# Keldysh action of a Lindbladian and the damped mode

## Result

Let a bosonic mode with $[a,a^\dagger]=1$ obey the master equation

$$\dot\rho=\mathcal L\rho=-i[H,\rho]+\sum_\mu\gamma_\mu\Big(L_\mu\rho L_\mu^\dagger-\tfrac12\{L_\mu^\dagger L_\mu,\rho\}\Big),$$

where $H$ is the Hamiltonian divided by $\hbar$, and $H$ and $L_\mu$ are polynomials in $a$ and $a^\dagger$. Let $\phi_+$ and $\phi_-$ be the fields to the left and right of $\rho$. The weight of a path is $e^{iS}$ with

$$S=\int dt\,\Big[\phi_+^*i\partial_t\phi_+-\phi_-^*i\partial_t\phi_--H_++H_--i\sum_\mu\gamma_\mu\Big(L_{\mu+}L_{\mu-}^*-\tfrac12(L_\mu^\dagger L_\mu)_+-\tfrac12(L_\mu^\dagger L_\mu)_-\Big)\Big].$$

The subscript $\pm$ on an operator means: put it in normal order, then replace $a,a^\dagger$ by $\phi_\pm,\phi_\pm^*$. Thus $(a^\dagger a)_\pm=\phi_\pm^*\phi_\pm$, but $(aa^\dagger)_\pm=\phi_\pm^*\phi_\pm+1$. Boundary terms from the initial state are not written.

**Damped mode.** Take $H=\omega_0a^\dagger a$, loss $L_1=a$ at rate $\gamma_1=\kappa(n+1)$ and gain $L_2=a^\dagger$ at rate $\gamma_2=\kappa n$, with $\kappa>0$ and $n\ge0$. Let two-time averages propagate with the same $\mathcal L$ (quantum regression). In the stationary state

$$G^R(\omega)=\frac1{\omega-\omega_0+i\kappa/2},\qquad P^K=i\kappa(2n+1),\qquad G^K(\omega)=\frac{-i\kappa(2n+1)}{(\omega-\omega_0)^2+\kappa^2/4}.$$

The distribution function $F$, defined by $G^K=F\,(G^R-G^A)$, is flat:

$$F(\omega)=2n+1 .$$

**Conventions.** $\phi(t)=\int\frac{d\omega}{2\pi}e^{-i\omega t}\phi(\omega)$, $\phi_{c,q}=(\phi_+\pm\phi_-)/\sqrt2$, and

$$G^R(t-t')=-i\theta(t-t')\langle[a(t),a^\dagger(t')]\rangle,\qquad G^K(t-t')=-i\langle\{a(t),a^\dagger(t')\}\rangle,\qquad G^A(\omega)=G^R(\omega)^*.$$

## Comparison with thermal equilibrium

At temperature $T$ the equilibrium distribution function is $\coth(\hbar\omega/2k_BT)$. Choose $n=1/(e^{\hbar\omega_0/k_BT}-1)$. Then $2n+1=\coth(\hbar\omega_0/2k_BT)$, so the two functions agree at $\omega_0$. They agree nowhere else: for $\omega>0$ the derivative of $\coth$ is negative, and for $\omega<0$ $\coth$ is negative while $F$ is positive.

As a model, take one microwave mode of a metal-line resonator on a chip at $T$ = 0.1 K, with assumed frequency $\omega_0/2\pi$ = 6 × 10⁹ s$^{-1}$ and assumed damping $\kappa$ = 5 × 10⁶ s$^{-1}$. Then $n$ = 0.0595, and the full width at half maximum of $|G^R|^2$ is $\kappa/2\pi$ = 7.96 × 10⁵ s$^{-1}$ in ordinary frequency.

| $\omega/\omega_0$ | $F$ of the Lindbladian | $\coth(\hbar\omega/2k_BT)$ |
|---|---|---|
| 1/2 | 1.12 | 1.62 |
| 1 | 1.12 | 1.12 |
| 2 | 1.12 | 1.01 |

At $\omega_0+\kappa/2$ the equilibrium function lies below $F$ by the fraction 2.15 × 10⁻⁵.

The flat $F$ of the Lindbladian is compared with the equilibrium function $\coth(\hbar\omega/2k_BT)$ over positive frequencies, with $T$ = 0.1 K and $\omega_0/2\pi$ = 6 × 10⁹ s$^{-1}$ held fixed. The curves cross only at $\omega_0$: towards lower frequencies the equilibrium function rises steeply above $F$, and towards higher ones it falls below $F$ and levels off at 1.

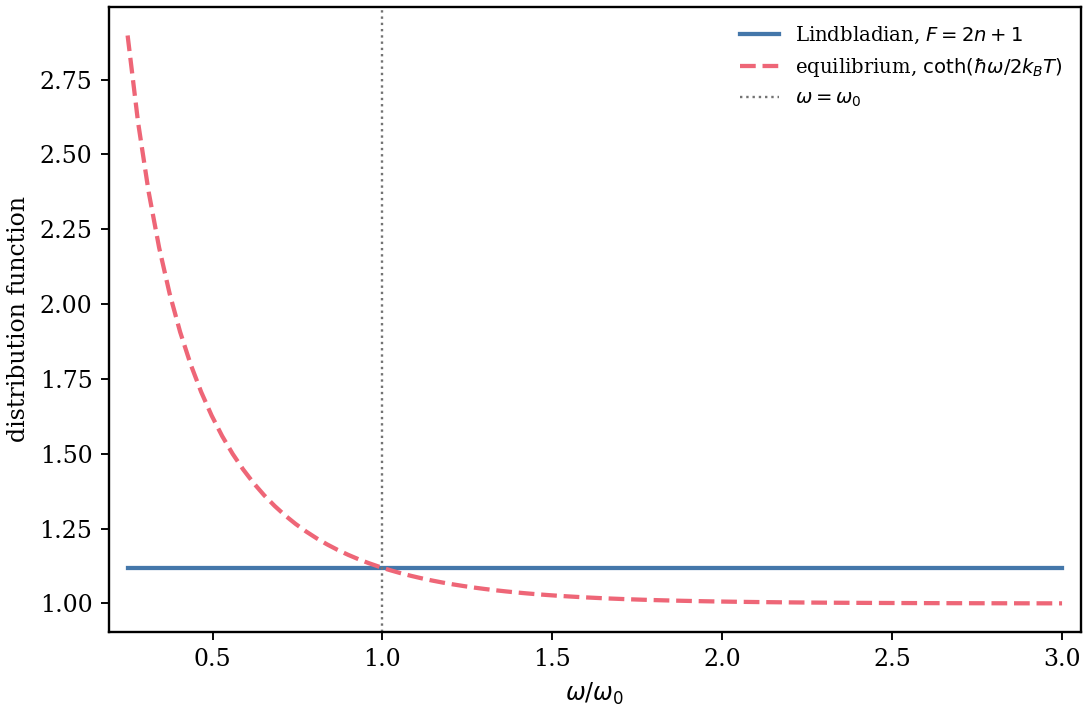

## First derivation: coherent states in the master equation

**The action.** Use unnormalised coherent states $|\phi\rangle=e^{\phi a^\dagger}|0\rangle$, for which

$$1=\int\frac{d^2\phi}{\pi}\,e^{-|\phi|^2}|\phi\rangle\langle\phi|,\qquad \langle\phi|A|\phi'\rangle=A(\phi^*,\phi')\,e^{\phi^*\phi'},$$

where $A(\phi^*,\phi')$ is the normally ordered symbol of $A$. Divide time into steps $\delta$. Insert the identity on both sides of $\rho_j$ and apply $\rho_{j+1}=(1+\delta\mathcal L)\rho_j+O(\delta^2)$. The matrix element $\langle\phi_{+,j+1}|\rho_{j+1}|\phi_{-,j+1}\rangle$ then follows from the one at step $j$ through the factor

$$\exp\!\Big[(\phi_{+,j+1}^*-\phi_{+,j}^*)\phi_{+,j}+\phi_{-,j}^*(\phi_{-,j+1}-\phi_{-,j})+\delta\,\mathcal L(\phi_+,\phi_-)\Big].$$

An operator left of $\rho$ becomes a symbol in $\phi_+$, and one right of $\rho$ a symbol in $\phi_-$. Hence

$$\mathcal L(\phi_+,\phi_-)=-i(H_+-H_-)+\sum_\mu\gamma_\mu\Big(L_{\mu+}L_{\mu-}^*-\tfrac12(L_\mu^\dagger L_\mu)_+-\tfrac12(L_\mu^\dagger L_\mu)_-\Big).$$

As $\delta\to0$ the first two terms give $\int dt\,(\partial_t\phi_+^*\,\phi_++\phi_-^*\partial_t\phi_-)$. Integrating the first by parts gives $i\int dt\,(\phi_+^*i\partial_t\phi_+-\phi_-^*i\partial_t\phi_-)$ up to a boundary term. Since $\mathcal L=i(-i\mathcal L)$, the exponent is $iS$ with the stated $S$.

**The damped mode.** Its dissipative terms are

$$\gamma_1\big[\phi_+\phi_-^*-\tfrac12(\phi_+^*\phi_++\phi_-^*\phi_-)\big]+\gamma_2\big[\phi_+^*\phi_--\tfrac12(\phi_+^*\phi_++\phi_-^*\phi_-)-1\big].$$

With $\phi_\pm=(\phi_c\pm\phi_q)/\sqrt2$ the brackets become

$$\tfrac12(\phi_c^*\phi_q-\phi_q^*\phi_c)-\phi_q^*\phi_q\quad\text{and}\quad\tfrac12(\phi_q^*\phi_c-\phi_c^*\phi_q)-\phi_q^*\phi_q-1.$$

Now $\gamma_1-\gamma_2=\kappa$ and $\gamma_1+\gamma_2=\kappa(2n+1)$. Multiplying by $-i$ and adding the Hamiltonian and derivative terms gives

$$S=\int\frac{d\omega}{2\pi}\,(\phi_c^*,\phi_q^*)\begin{pmatrix}0&\omega-\omega_0-i\kappa/2\\ \omega-\omega_0+i\kappa/2&i\kappa(2n+1)\end{pmatrix}\begin{pmatrix}\phi_c\\ \phi_q\end{pmatrix}+\int dt\,i\kappa n .$$

The last term contains no field and cancels from normalised averages. The lower right entry is $P^K$.

By quantum regression, path averages of the fields are contour-ordered averages of the operators. For the Gaussian weight $e^{i\phi^*P\phi}$, $-i\langle\phi\phi^*\rangle=P^{-1}$. Inverting the matrix gives

$$P^{-1}=\begin{pmatrix}G^K&G^R\\G^A&0\end{pmatrix},\qquad G^K=-G^RP^KG^A,$$

with the stated $G^R$ and $G^K$. Because

$$G^R-G^A=\frac{-i\kappa}{(\omega-\omega_0)^2+\kappa^2/4},$$

the quotient is $F=2n+1$. The integral $\int\frac{d\omega}{2\pi}\,iG^K=2n+1$ equals $2\langle a^\dagger a\rangle+1$, so the stationary occupation is $n$.

## Second derivation: unitary dynamics with baths

**The action.** Give each jump operator its own bath of modes $b_\nu$, $[b_\nu,b_{\nu'}^\dagger]=\delta(\nu-\nu')$, with frequencies $\nu$ on the whole real line. The coupling is $L^\dagger B+B^\dagger L$, where

$$B=\int d\nu\,g_\nu b_\nu,\qquad g_\nu^2=\frac{\gamma}{2\pi}\frac{\Lambda^2}{\nu^2+\Lambda^2}.$$

The bath starts in the state with $b_\nu|\text{vac}\rangle=0$ for every $\nu$. Its free correlation function is

$$D(t-t')=\langle B(t)B^\dagger(t')\rangle=\tfrac12\gamma\Lambda e^{-\Lambda|t-t'|}.$$

As $\Lambda\to\infty$, $D$ tends to $\gamma\delta(t-t')$, and its integral over positive times is $\gamma/2$.

On the closed time path the coupling enters $e^{iS}$ as $\exp[-i\sum_\sigma\sigma\int dt\,(L_\sigma^*B_\sigma+B_\sigma^*L_\sigma)]$ with $\sigma=\pm$. The Gaussian average over the bath is

$$\exp\Big[-\sum_{\sigma\sigma'}\sigma\sigma'\int dt\,dt'\,L_\sigma^*(t)\,C_{\sigma\sigma'}(t,t')\,L_{\sigma'}(t')\Big].$$

Contour ordering in the vacuum gives

- $C_{++}=\theta(t-t')D(t-t')$,
- $C_{--}=\theta(t'-t)D(t-t')$,
- $C_{-+}=D(t-t')$,
- $C_{+-}=0$, since $B$ then acts directly on the vacuum.

For $\Lambda\to\infty$ the first two each contribute weight $\gamma/2$ and the third $\gamma$. In both equal-branch terms the contour order places $L^\dagger$ left of $L$, so the product is the symbol of $L^\dagger L$. The exponent becomes

$$\gamma\int dt\,\Big[L_+L_-^*-\tfrac12(L^\dagger L)_+-\tfrac12(L^\dagger L)_-\Big],$$

which is $i$ times the dissipative part of $S$. The free system supplies the remaining terms, and independent baths add.

**The damped mode.** The Green functions now follow from operators. The Heisenberg equation for the bath of channel $\mu$ integrates to

$$B_\mu(t)=B_\mu^{\rm in}(t)-i\int_{t_0}^tdt'\,D_\mu(t-t')L_\mu(t')\;\to\;B_\mu^{\rm in}(t)-\tfrac i2\gamma_\mu L_\mu(t),$$

where $B_\mu^{\rm in}$ evolves freely and $[B_\mu^{\rm in}(t),B_\mu^{\rm in\dagger}(t')]=\gamma_\mu\delta(t-t')$. With $L_1=a$ and $L_2=a^\dagger$, $\dot a=-i\omega_0a-iB_1-iB_2^\dagger$. Substitution gives

$$\dot a=-\Big(i\omega_0+\frac{\gamma_1-\gamma_2}2\Big)a-i\xi,\qquad \xi=B_1^{\rm in}+B_2^{\rm in\dagger},\qquad \gamma_1-\gamma_2=\kappa .$$

For $t>t'$, $a(t)$ is $e^{-(i\omega_0+\kappa/2)(t-t')}a(t')$ plus inputs later than $t'$, which commute with $a^\dagger(t')$. Therefore

$$G^R(\omega)=-i\int_0^\infty d\tau\,e^{i(\omega-\omega_0)\tau-\kappa\tau/2}=\frac1{\omega-\omega_0+i\kappa/2}.$$

For $t_0\to-\infty$ the initial value of $a$ has decayed, and the Fourier transform of the equation of motion is $a(\omega)=G^R(\omega)\xi(\omega)$. The vacuum inputs obey

$$\langle\{\xi(t),\xi^\dagger(t')\}\rangle=(\gamma_1+\gamma_2)\delta(t-t')=\kappa(2n+1)\delta(t-t').$$

Hence $G^K=-i\kappa(2n+1)|G^R|^2$. Then $P^K=-G^K/(G^RG^A)=i\kappa(2n+1)$, and division by $G^R-G^A=-i\kappa|G^R|^2$ gives $F=2n+1$.

## What each route assumes

**First route.** The master equation is the premise, with constant rates. No bath is specified. The Green functions further require that two-time averages propagate with the same $\mathcal L$ (quantum regression), quadratic $H$, linear jump operators, $\kappa>0$ and an initial time in the remote past.

**Second route.** The premises are unitary dynamics of system and baths, an initial product state, independent vacuum baths, and a coupling spectrum whose width $\Lambda$ goes to infinity at fixed system frequencies. The master equation is not used. The Green functions require the same quadratic $H$, linear $L_\mu$, $\kappa>0$ and remote initial time.

In both routes the noise strength $\gamma_1+\gamma_2$ and the damping $\gamma_1-\gamma_2$ are independent of frequency. Their ratio is $F$, which is why $F$ is flat.